# Escape time and exit probabilities from a trapping basin

A trapping basin is a group of bound configurations among which a defect jumps before it leaves through one of several exits. A self-interstitial held near a substitutional carbon atom is the example treated below. The basin is described by how long it holds the defect on average and by the probability of each exit. Both quantities follow from one set of linear equations built from the jump rates, however many times the defect jumps back and forth before it leaves.

## 1. Premises and conventions

1. The basin has a finite number of states $i=1,\dots,n$, called transient states, and a finite number of exits $\alpha=1,\dots,m$.
2. In a short interval $dt$, a defect in state $i$ jumps to another state $j$ with probability $k_{ij}\,dt$ and takes exit $\alpha$ with probability $R_{i\alpha}\,dt$, to first order in $dt$. These rates are non-negative, constant in time and independent of earlier jumps (the Markov property).
3. The exits are absorbing: the clock stops when the defect first takes one. A later recapture counts as a new event.
4. From every state, some sequence of jumps with positive rates leads to an exit.
5. At $t=0$ the defect is in state $i$ with probability $p_i$, and these probabilities sum to one.

Probabilities form **row** vectors, such as $p=(p_1,\dots,p_n)$. In a rate matrix the **row index is the starting state** and the column index is the destination. The symbol $\mathbf 1$ denotes a column of $n$ ones, $\mathbf 1_m$ a column of $m$ ones, and $I$ the identity matrix.

The rate of leaving the basin directly from state $i$, and the total rate of leaving that state by any jump, are

$$r_i=\sum_\alpha R_{i\alpha},\qquad q_i=r_i+\sum_{j\ne i}k_{ij}.$$

The transient-state generator $Q$ is the $n\times n$ matrix with entries

$$Q_{ij}=k_{ij}\quad(j\ne i),\qquad Q_{ii}=-q_i. \tag{1}$$

Its diagonal includes the exit rates, so row $i$ of $Q$ sums to $-r_i$. With the exit rates collected in the $n\times m$ matrix $R$, this reads

$$(-Q)\,\mathbf 1=R\,\mathbf 1_m. \tag{2}$$

## 2. The master equation

Let $P_j(t)$ be the probability that the defect has not yet escaped and is in state $j$ at time $t$. By premise 2, it is there at $t+dt$ if it was there already and did not jump, or if it arrived from another state. By premise 3, nothing returns from the exits. To first order in $dt$,

$$P_j(t+dt)=P_j(t)\,(1-q_j\,dt)+\sum_{i\ne j}P_i(t)\,k_{ij}\,dt.$$

Subtracting $P_j(t)$, dividing by $dt$ and letting $dt\to0$ gives the master equation for the row vector $P(t)$. Since $Q$ is constant and $P(0)=p$, its solution is a matrix exponential:

$$\frac{dP}{dt}=PQ,\qquad P(t)=p\,e^{Qt}. \tag{3}$$

The same balance without the arrival term describes a single visit to state $i$. The visit lasts beyond a time $t$ with probability $e^{-q_it}$, so its mean duration is $1/q_i$.

## 3. The basin empties

The time integrals needed below converge if every eigenvalue of $Q$ has a negative real part. This property follows from premise 4.

Suppose, to the contrary, that $Qv=\lambda v$ for a nonzero column $v$, with $\operatorname{Re}\lambda\ge0$. Scale $v$ so that its largest component has modulus one, and choose a state $i$ with $|v_i|=1$. Row $i$ of the eigenvalue equation is

$$(\lambda+q_i)\,v_i=\sum_{j\ne i}k_{ij}v_j.$$

Taking moduli and using the triangle inequality gives

$$q_i\le|\lambda+q_i|\le\sum_{j\ne i}k_{ij}|v_j|\le\sum_{j\ne i}k_{ij}=q_i-r_i.$$

Because $r_i\ge0$, the two ends force $r_i=0$ and make each inequality an equality. In particular, $|v_j|=1$ for every state $j$ with $k_{ij}>0$. The argument can then be repeated at each of those states, and at the states that they lead to. No state reachable from $i$ has an exit, which contradicts premise 4.

Every eigenvalue therefore has a negative real part. None is zero, so $Q$ is invertible. By the Jordan normal form, each entry of $e^{Qt}$ is a sum of polynomials in $t$ multiplied by factors $e^{\lambda t}$. Hence $e^{Qt}$ tends to zero as $t\to\infty$, and it still does so when multiplied by any power of $t$.

## 4. Time spent in each state

Define the fundamental matrix $N$ as the time integral of $e^{Qt}$. Since the derivative of $e^{Qt}$ is $Qe^{Qt}$,

$$Q\int_0^\infty e^{Qt}\,dt=\Big[e^{Qt}\Big]_0^\infty=-I,$$

and so

$$N\equiv\int_0^\infty e^{Qt}\,dt=(-Q)^{-1}. \tag{4}$$

An antiderivative of $e^{Qt}$ is $-Ne^{Qt}$. Integration by parts, with boundary terms that vanish by Section 3, then gives

$$\int_0^\infty t\,e^{Qt}\,dt=N\int_0^\infty e^{Qt}\,dt=N^2. \tag{5}$$

To interpret $N$, follow one defect and record a signal that is one while it occupies state $j$ and zero otherwise. The time integral of the signal is the total time spent in $j$. The average of the signal at time $t$ is $P_j(t)$. The mean total time in $j$, summed over all visits, is therefore $\theta_j=\int_0^\infty P_j\,dt$. By (3) and (4), these occupation times form the row vector

$$\theta=pN,\qquad\text{equivalently}\qquad\theta\,(-Q)=p. \tag{6}$$

Jumps out of state $j$ occur at the mean rate $q_jP_j(t)$. Integrating over time shows that the mean number of visits to $j$ is $q_j\theta_j$. The mean number of jumps, including the final one, is $\sum_jq_j\theta_j$.

## 5. The mean escape time

Let $t_e$ be the random time of escape. The probability that $t_e$ exceeds $t$ is the probability of being anywhere in the basin:

$$S(t)=\sum_jP_j(t)=p\,e^{Qt}\,\mathbf 1.$$

Escape between $t$ and $t+dt$ has probability $S(t)-S(t+dt)$, so the probability density of $t_e$ is $-dS/dt$. Integration by parts gives the mean,

$$\tau=-\int_0^\infty t\,\frac{dS}{dt}\,dt=-\Big[tS\Big]_0^\infty+\int_0^\infty S\,dt.$$

The boundary term vanishes by Section 3. Inserting (4) yields the first result:

$$\boxed{\tau=p\,(-Q)^{-1}\,\mathbf 1=\sum_j\theta_j} \tag{7}$$

The mean escape time is thus the sum of the occupation times. The same integration by parts, now with (5), gives the second moment and the standard deviation $\sigma$:

$$\langle t_e^2\rangle=2\int_0^\infty t\,S\,dt=2\,pN^2\mathbf 1,\qquad\sigma^2=2\,pN^2\mathbf 1-\tau^2. \tag{8}$$

For a basin with a single state, $S=e^{-t/\tau}$ and $N=\tau$, so $\sigma=\tau$. A ratio $\sigma/\tau$ different from one therefore shows that the escape is not a single exponential decay.

## 6. The exit probabilities

To take exit $\alpha$ between $t$ and $t+dt$, the defect must be in some state $i$ at time $t$ and then make the jump from $i$ to $\alpha$. The possible states are mutually exclusive, so their probabilities add to $J_\alpha(t)\,dt$, where

$$J_\alpha(t)=\sum_iP_i(t)\,R_{i\alpha}=\big(p\,e^{Qt}R\big)_\alpha.$$

The defect escapes once, so escapes in different time intervals are also mutually exclusive. The total probability of exit $\alpha$ is therefore $\pi_\alpha=\int_0^\infty J_\alpha\,dt$. With (4), the row vector of these probabilities is the second result:

$$\boxed{\pi=p\,(-Q)^{-1}R=\theta R} \tag{9}$$

Each exit collects its rate multiplied by the time spent in the state that feeds it, summed over states. The $\pi_\alpha$ are non-negative because they are integrals of non-negative fluxes. They sum to one by (2) and premise 5:

$$\pi\,\mathbf 1_m=pNR\,\mathbf 1_m=pN(-Q)\,\mathbf 1=p\,\mathbf 1=1.$$

Among the defects that take an exit with $\pi_\alpha>0$, the escape time has the density $J_\alpha/\pi_\alpha$. By (5), their mean escape time is

$$\tau_\alpha=\frac{(pN^2R)_\alpha}{\pi_\alpha}. \tag{10}$$

Equations (7) to (10) hold for any network that satisfies premises 1 to 5. The derivation requires neither detailed balance nor internal jumps that are fast compared with the exits. One solution of the linear system (6) supplies both $\tau$ and $\pi$.

## 7. From escape time to diffusion coefficient

Add three premises to describe transport through a crystal that contains many identical basins:

- A free defect diffuses in three dimensions with coefficient $D_f$ and is captured at a constant rate $\kappa$.
- Each capture starts independently from the same $p$, and every exit returns the defect to the free state.
- The defect is released at the position where it was captured.

One cycle consists of a free flight of mean duration $1/\kappa$ and a trapped period of mean duration $\tau$. By the law of large numbers, the fraction of a long time $t$ spent free tends to $(1/\kappa)/(1/\kappa+\tau)$. The mean-square displacement is $6D_f$ times the mean time spent free. Writing it as $6D_{\rm eff}\,t$ gives the long-time diffusion coefficient

$$D_{\rm eff}=\frac{D_f}{1+\kappa\tau}. \tag{11}$$

## 8. Illustration: a self-interstitial near substitutional carbon in silicon

### The model

The states, connections and energies below are assumed, so the results belong to this model and are not measured properties of carbon in silicon.

The basin is a chain of three states. State 1 is an outer bound position of the self-interstitial, state 2 is an inner position, and state 3 is a core in which it shares a lattice site with the carbon atom. Exit A, from state 1, releases the self-interstitial. Exit B, from state 3, carries the carbon atom away as an interstitial and leaves the silicon atom on the site. Capture delivers the defect to state 1, so $p=(1,0,0)$.

Name the rates $a$ for $1\to2$, $b$ for $2\to1$, $c$ for $2\to3$, $d$ for $3\to2$, $u$ for exit A and $w$ for exit B. Definition (1) gives

$$-Q=\begin{pmatrix}a+u&-a&0\\-b&b+c&-c\\0&-d&d+w\end{pmatrix},\qquad R=\begin{pmatrix}u&0\\0&0\\0&w\end{pmatrix}.$$

The three columns of (6) are

$$(a+u)\theta_1-b\theta_2=1,\qquad(b+c)\theta_2=a\theta_1+d\theta_3,\qquad(d+w)\theta_3=c\theta_2.$$

The third equation gives $\theta_3=c\theta_2/(d+w)$. The second then becomes $a\theta_1=[b+cw/(d+w)]\,\theta_2$. Substituting into the first fixes $\theta_2$, and with it the other two:

$$\theta=\frac{1}{\Delta}\Big(b(d+w)+cw,\;\;a(d+w),\;\;ac\Big),\qquad\Delta=ub(d+w)+cw(a+u).$$

Equations (7) and (9) now read

$$\tau=\frac{(a+b)(d+w)+c(a+w)}{\Delta},\qquad\pi_A=\frac{u\,[b(d+w)+cw]}{\Delta},\qquad\pi_B=\frac{acw}{\Delta}. \tag{12}$$

### Rates

Each rate is taken to have the Arrhenius form $\nu\exp[-(E^\ddagger-E_i)/k_BT]$. Here $E_i$ is the energy of the starting state, $E^\ddagger$ is the saddle energy shared by the forward and reverse jumps, and $k_B$ is Boltzmann's constant. The temperature is $T$ = 900 K, and the assumed common prefactor is $\nu$ = 10¹³ s⁻¹.

Energies are counted from a free self-interstitial far from the carbon atom. The assumed state energies are $E_1$ = −0.2 eV, $E_2$ = −0.5 eV and $E_3$ = −1.0 eV.

| Jump | Assumed saddle energy (eV) | Barrier (eV) | Rate (s⁻¹) |
|---|---|---|---|
| $u$: 1 → A | 0.5 | 0.7 | 1.20 × 10⁹ |
| $a$: 1 → 2 | 0.3 | 0.5 | 1.59 × 10¹⁰ |
| $b$: 2 → 1 | 0.3 | 0.8 | 3.31 × 10⁸ |
| $c$: 2 → 3 | 0.1 | 0.6 | 4.37 × 10⁹ |
| $d$: 3 → 2 | 0.1 | 1.1 | 6.92 × 10⁶ |
| $w$: 3 → B | 0.4 | 1.4 | 1.45 × 10⁵ |

### Results

The occupation times and visit counts follow from Section 4.

| State | Occupation time $\theta_j$ (s) | Mean number of visits $q_j\theta_j$ |
|---|---|---|
| 1 (outer) | 2.19 × 10⁻¹⁰ | 3.73 |
| 2 (inner) | 8.24 × 10⁻⁹ | 38.7 |
| 3 (core) | 5.09 × 10⁻⁶ | 36.0 |

Equation (12) gives a mean escape time of $\tau$ = 5.10 × 10⁻⁶ s, during which the defect makes 78.5 jumps on average. A single visit to the core lasts 1.41 × 10⁻⁷ s on average, but repeated visits make the core account for a fraction 0.998 of $\tau$.

The exit probabilities are $\pi_A$ = 0.263 and $\pi_B$ = 0.737. Exit B is the more probable although its rate is smaller than that of exit A by a factor of 8310. The reason is contained in (9): the core is occupied 2.33 × 10⁴ times as long as the outer state, which outweighs the ratio of the rates.

The two exit probabilities cross at 0.49 eV, just below the saddle of exit A, when they are plotted against the saddle energy $E_B^\ddagger$ of exit B at $T$ = 900 K with all other energies fixed. In this model the lower saddle thus largely decides which exit is preferred, although at the crossing the barrier of exit B is about twice that of exit A. For a low $E_B^\ddagger$, $\pi_B$ levels off near 0.92 instead of one, because some defects take exit A before they ever reach the core.

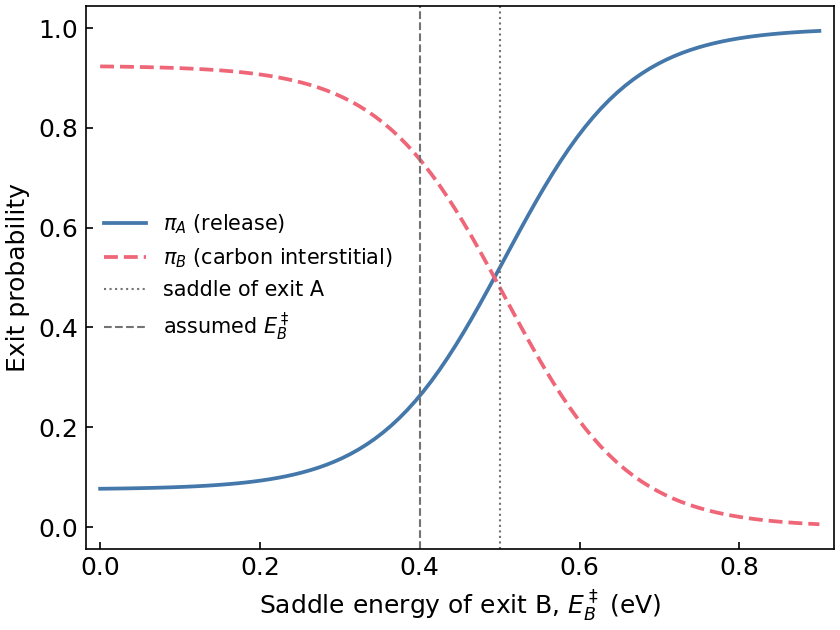

By (10), defects that take exit A leave after $\tau_A$ = 3.94 × 10⁻⁶ s on average, and those that take exit B leave later, after $\tau_B$ = 5.52 × 10⁻⁶ s. Equation (8) gives $\sigma/\tau$ = 1.08, which exceeds one, so the escape is not a single exponential decay.

To apply (11), close exit B by setting $w=0$, so that every capture ends in release. With $E_A^\ddagger$ the saddle energy of exit A, the escape time in (12) becomes

$$\tau_0=\frac1u\left(1+\frac ab+\frac{ac}{bd}\right)=\frac1\nu\sum_{i=1}^3\exp\!\left(\frac{E_A^\ddagger-E_i}{k_BT}\right).$$

The internal saddle energies have cancelled in the ratios $a/b$ and $c/d$, leaving the depth of each state below the exit saddle. The model gives $\tau_0$ = 2.51 × 10⁻⁵ s. For an assumed capture rate $\kappa$ = 10⁵ s⁻¹, trapping then reduces the diffusion coefficient of the self-interstitial to $D_{\rm eff}/D_f$ = 0.285.